\section*{Water drift in a liquefied ammonia cylinder}

\textbf{Student:} An ammonia cylinder feeds a nitride reactor, and its liquid holds a trace of water. The vapour drawn off carries a smaller water fraction than the liquid does. Why should the water fraction in the feed change at all while the cylinder empties?

\textbf{Lecturer:} Because the liquid left behind changes. Each portion of vapour takes away less water per mole than the liquid contains, so the remaining liquid becomes richer in water, and the next portion of vapour comes from that richer liquid. A mole balance turns this into a law. Here are its premises.
\begin{enumerate}
\item The liquid is well mixed, so one water mole fraction $x$ describes all of it.
\item Material leaves as vapour in equilibrium with the liquid at that moment. Its water mole fraction is $y$.
\item Nothing is added, and no reaction or wall creates or removes water or ammonia.
\item The relative volatility $a$ of water with respect to ammonia is constant during the withdrawal, with $0<a<1$.
\item Water is dilute: $x\ll 1$.
\item The vapour space above the liquid holds no material, so the charge is the liquid.
\end{enumerate}
The liquid amount is $n$ moles, initially $n_0$, and the remaining fraction of the charge is $f=n/n_0$. It starts at 1 and falls. The initial water fraction of the liquid is $x_0$.

\textbf{Student:} Some of the dissolved water may be present as ammonium and hydroxide ions. Is $x$ then still well defined?

\textbf{Lecturer:} Yes, by counting components. One ammonium ion and one hydroxide ion together count as one ammonia and one water. The fraction $x$ is all water so counted, divided by all water plus all ammonia. Proton transfer between the two leaves both totals unchanged, so it doesn't enter the balance. It may influence the value of $a$, and premise 4 takes that value as constant.

\textbf{Student:} What precisely is $a$? A ratio of vapour pressures?

\textbf{Lecturer:} It is defined through the compositions of the two phases, without assuming an ideal solution:
\begin{equation}
\frac{y}{1-y}=a\,\frac{x}{1-x}.
\label{def}
\end{equation}
Multiply out: $y(1-x)=ax(1-y)$. Collect the terms in $y$: $y(1-x+ax)=ax$. Hence
\begin{equation}
y=\frac{ax}{1-(1-a)x}.
\label{yfull}
\end{equation}
For $x\ll1$ the denominator tends to 1, and to first order in $x$
\begin{equation}
y=ax.
\label{ydil}
\end{equation}
So the delivered water fraction is $a$ times the current liquid fraction, not $a$ times the initial one.

\subsection*{The balance}

\textbf{Student:} Then I would write that the water lost is $y$ times the moles drawn off. Is that the whole physics?

\textbf{Lecturer:} With these premises it is. The liquid contains $nx$ moles of water. Let its amount change by $dn$, which is negative during withdrawal. The vapour removed is $-dn$ moles, and it carries $-y\,dn$ moles of water. The water in the liquid therefore changes by
\begin{equation}
d(nx)=y\,dn.
\label{bal}
\end{equation}

\textbf{Student:} Both sides are negative, then?

\textbf{Lecturer:} Yes, since $y>0$ and $dn<0$: the amount of water falls. Its fraction is another matter. Expand the left side with the product rule:
\begin{equation}
n\,dx+x\,dn=y\,dn .
\end{equation}
Move $x\,dn$ to the right and divide by $n$:
\begin{equation}
dx=(y-x)\,\frac{dn}{n}.
\label{ray}
\end{equation}
Now insert $y=ax$ and divide by $x$:
\begin{equation}
\frac{dx}{x}=(a-1)\,\frac{dn}{n}.
\label{ode}
\end{equation}
For $a<1$ the factor $a-1$ is negative, and so is $dn$. Their product is positive, so $x$ rises. The amount of water falls while its fraction grows, because ammonia leaves proportionally faster.

\textbf{Student:} And the integration needs constant $a$.

\textbf{Lecturer:} That is where premise 4 enters. The factor $a-1$ comes out of the integral. Integrate from the full charge to the present state:
\begin{equation}
\int_{x_0}^{x}\frac{dx'}{x'}=(a-1)\int_{n_0}^{n}\frac{dn'}{n'},
\qquad
\ln\frac{x}{x_0}=(a-1)\ln f .
\end{equation}
Exponentiate, and use equation (\ref{ydil}) for the vapour:
\begin{equation}
x=x_0f^{\,a-1},\qquad y=ax=a x_0f^{\,a-1}.
\label{result}
\end{equation}
At $f=1$ this returns $x=x_0$ and $y=ax_0$, as it must.

\subsection*{A check without a differential equation}

\textbf{Student:} I distrust infinitesimals. Suppose I draw the gas in separate batches. Do I get the same law?

\textbf{Lecturer:} Let each batch remove a fraction $\delta$ of the liquid present, with the vapour composition held at its value at the start of the batch. The liquid amount goes from $n$ to $(1-\delta)n$. Its water goes from $nx$ to $nx-ax\,\delta n$. The new fraction is the quotient,
\begin{equation}
x_{\mathrm{new}}=x\,\frac{1-a\delta}{1-\delta}.
\end{equation}
After $N$ equal-fraction batches, with $(1-\delta)^N=f$,
\begin{equation}
x_N=\frac{x_0}{f}\,(1-a\delta)^N,\qquad \delta=1-f^{1/N}.
\label{batch}
\end{equation}
Write $L=\ln(1/f)$, so that $\delta=1-e^{-L/N}$. As $N$ grows, $N\delta$ tends to $L$, and $(1-a\delta)^N$ tends to $e^{-aL}=f^a$. The batch result thus tends to $x_0f^{a-1}$. The differential equation is the limit of many small batches.

\subsection*{What a small volatility does}

\textbf{Student:} With $a$ much below one, hardly any water leaves. Doesn't that make the delivered gas clean to the end?

\textbf{Lecturer:} It makes the gas clean at the start, by the factor $a$ in $y=ax_0$. The drift is a separate matter. Divide $y$ by its initial value:
\begin{equation}
\frac{y}{ax_0}=f^{\,a-1}=\frac{f^a}{f}.
\end{equation}
The numerator is the part of the original water that remains in the liquid, because
\begin{equation}
\frac{nx}{n_0x_0}=f\,f^{\,a-1}=f^a .
\label{kept}
\end{equation}
The denominator is the part of the charge that remains. If nearly all the water stays while the ammonia goes, the quotient is close to $1/f$.

\textbf{Student:} How close? I want a bound, not a feeling.

\textbf{Lecturer:} Use $e^{-t}\ge 1-t$ with $t=a\ln(1/f)$. Since $f^a=e^{-t}$ and $t\ge0$,
\begin{equation}
\frac{x_0}{f}\left(1-a\ln\frac1f\right)\le x\le\frac{x_0}{f}.
\label{small}
\end{equation}
For a fixed endpoint $f$, the bracket approaches 1 as $a$ approaches zero. In that limit the relative rise becomes $1/f$, independent of $a$. The absolute level of the delivered water still contains the prefactor $a$.

\textbf{Student:} So a smaller $a$ gives cleaner gas but a stronger relative drift?

\textbf{Lecturer:} Both follow from equation (\ref{result}). The logarithmic slope is
\begin{equation}
\frac{d\ln y}{d\ln f}=a-1,
\end{equation}
and its magnitude $1-a$ grows as $a$ falls. The level also falls: at fixed $f$, the derivative of $\ln y=\ln a+\ln x_0+(a-1)\ln f$ with respect to $a$ is $1/a+\ln f$. This is positive when $a\ln(1/f)<1$, so under that condition reducing $a$ reduces $y$.

\textbf{Student:} My analyser could sample the mixed gas from the whole run. Which value would that represent?

\textbf{Lecturer:} The mole-weighted mean. The water delivered is the initial water minus what remains, $n_0x_0(1-f^a)$ by equation (\ref{kept}). The gas delivered is $n_0(1-f)$. Therefore
\begin{equation}
\bar y=x_0\,\frac{1-f^a}{1-f}.
\label{mean}
\end{equation}
Since $y$ rises throughout the withdrawal, this mean lies below the final value of $y$. A mean below a purity limit therefore doesn't prove that the last gas meets the limit.

\subsection*{How far the dilute law can be trusted}

\textbf{Student:} Let $f$ go to zero. Your $x$ goes to infinity, yet a mole fraction can't exceed one.

\textbf{Lecturer:} Then premise 5 has been violated, so let's remove it and see what replaces the law. Let $w=nx$ be the moles of water and $g=n(1-x)$ those of ammonia in the liquid. The vapour removes them in the ratio $y/(1-y)$, and the definition (\ref{def}) gives
\begin{equation}
\frac{dw}{dg}=\frac{y}{1-y}=a\,\frac{x}{1-x}=a\,\frac{w}{g}.
\end{equation}
Separate and integrate: $w/w_0=(g/g_0)^a$. Substitute $w/w_0=fx/x_0$ and $g/g_0=f(1-x)/(1-x_0)$, then divide by $f$:
\begin{equation}
x=x_0f^{\,a-1}\left(\frac{1-x}{1-x_0}\right)^{a}.
\label{full}
\end{equation}
This holds at any dilution, with the other premises kept. The last factor is what the dilute law sets to 1.

\textbf{Student:} But $x$ now stands on both sides.

\textbf{Lecturer:} We can bound it without solving. From equation (\ref{yfull}),
\begin{equation}
y-x=-\frac{(1-a)x(1-x)}{1-(1-a)x}<0 ,
\end{equation}
so by equation (\ref{ray}) $x$ rises during withdrawal and $x\ge x_0$. The last factor in (\ref{full}) is then at most 1. Call the dilute prediction $x_d=x_0f^{a-1}$. We have $x\le x_d$. If $x_d<1$, then also $(1-x)/(1-x_0)\ge1-x\ge1-x_d$, and
\begin{equation}
x_d(1-x_d)^a\le x\le x_d .
\label{bound}
\end{equation}
The test for the dilute law thus uses the final $x_d$, not the initial $x_0$. For the vapour, equation (\ref{yfull}) adds the factor $1/[1-(1-a)x]$, which lies between 1 and $1/[1-(1-a)x_d]$.

\subsection*{The vapour space}

\textbf{Student:} I have one more objection. As the liquid level falls, vapour fills the space above it. You declared that space empty.

\textbf{Lecturer:} Let's put $m$ moles of vapour there, mixed and in equilibrium with the liquid, and return to the dilute case. From here on $f=n/n_0$ is the remaining fraction of the liquid. The vessel now contains $nx+max$ moles of water, and $-d(n+m)$ moles leave with water fraction $ax$. The balance is
\begin{equation}
d(nx+max)=ax\,d(n+m).
\end{equation}
Expand both sides. The term $ax\,dm$ occurs on each and cancels, which leaves
\begin{equation}
(n+am)\,dx=(a-1)x\,dn .
\label{head}
\end{equation}
The vapour enters with weight $a$, because each of its moles holds $a$ times as much water as a mole of liquid.

\textbf{Student:} So the drift becomes slower?

\textbf{Lecturer:} Yes, because $n+am$ exceeds $n$. Suppose $m/n$ never exceeds a number $\mu$. Then $n\le n+am\le n(1+a\mu)$, and integration of (\ref{head}) gives
\begin{equation}
\frac{1-a}{1+a\mu}\,\ln\frac1f\le\ln\frac{x}{x_0}\le(1-a)\ln\frac1f .
\label{hb}
\end{equation}
In a rigid vessel of volume $V$ with constant molar volumes $v_L$ of the liquid and $v_G$ of the vapour, $m=(V-nv_L)/v_G$. Hence $m/n=(V/n-v_L)/v_G$, which increases as $n$ falls. Its final value therefore serves as $\mu$. Dividing the lower bound on $x$ by the simple law gives the factor $f^{(1-a)a\mu/(1+a\mu)}$, which tends to 1 as $a\mu$ tends to zero at fixed $f$.

\subsection*{When to change the cylinder}

\textbf{Student:} Suppose the process tolerates a water fraction $y_L$ in the ammonia. Can I turn the law around?

\textbf{Lecturer:} Set $y=y_L$ in equation (\ref{result}), so $f^{a-1}=y_L/(ax_0)$. Invert both sides to get $f^{1-a}=ax_0/y_L$, and take the root:
\begin{equation}
f_L=\left(\frac{ax_0}{y_L}\right)^{1/(1-a)}.
\label{change}
\end{equation}
If $ax_0<y_L$, the base is below 1 and the exponent is positive, so $f_L$ lies between 0 and 1. Withdrawal must stop at $f_L$, since $y$ exceeds the limit for smaller $f$. If $ax_0>y_L$, the first gas already fails.

\subsection*{One cylinder in numbers}

\textbf{Student:} Let's put numbers in, then.

\textbf{Lecturer:} Take a model ammonia cylinder with an assumed constant relative volatility $a$ of 0.002 for water. The liquid initially contains 5 $\mu$mol of water per mole, the tolerated vapour fraction is 50 nmol/mol, and withdrawal continues until a fraction $f$ of 0.1 remains.

The first gas contains $ax_0$, which is 10 nmol/mol. At the end the liquid contains 49.8 $\mu$mol/mol, and the gas contains 99.5 nmol/mol. Both fractions have risen by the factor 9.95, although 99.5\,\% of the water is still in the liquid.

\textbf{Student:} And the mixed sample?

\textbf{Lecturer:} Equation (\ref{mean}) gives a mean of 25.5 nmol/mol. That is below the limit, while the final gas is above it. By equation (\ref{change}) the limit is reached when a fraction 0.199 of the charge remains, so 80.1\,\% of the charge can be delivered within the limit.

The gas leaving at each moment is compared here with the mixed gas collected up to that moment, for $a$ = 0.002 and an initial liquid with 5 $\mu$mol/mol of water. Read from right to left, as the cylinder empties: both curves start near the same value, but $y$ climbs ever more steeply and crosses the limit at $f_L$, while the mean $\bar y$ stays below the limit down to $f$ = 0.1.

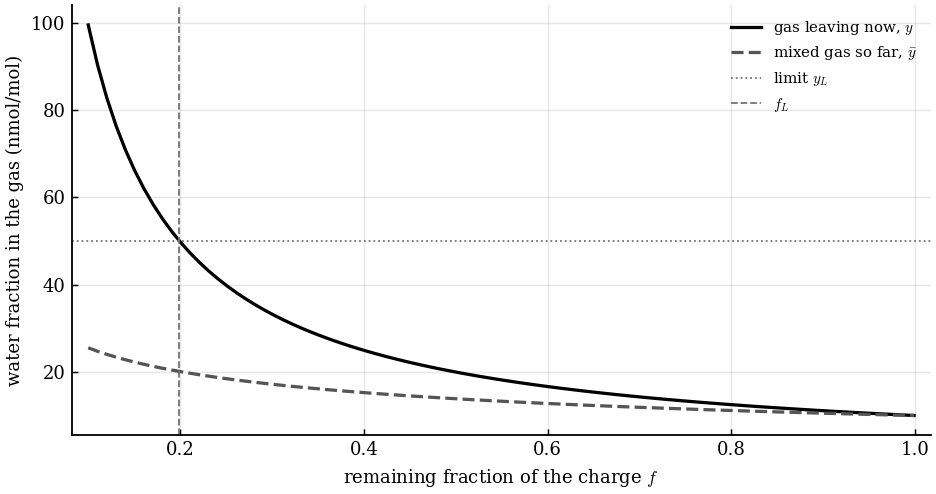

\textbf{Student:} Do my two objections survive at these values?

\textbf{Lecturer:} Finite dilution first: with an empty vapour space, the bounds after equation (\ref{full}) place the final vapour fraction within one part in ten thousand of the dilute result. For the vapour space, take an assumed final ratio $\mu$ of 0.15 moles of vapour per mole of liquid. In the dilute model, equation (\ref{hb}) then lowers the final water fraction by at most 0.069\,\%. In this model cylinder, the rise in delivered water is therefore set by the shrinking liquid charge.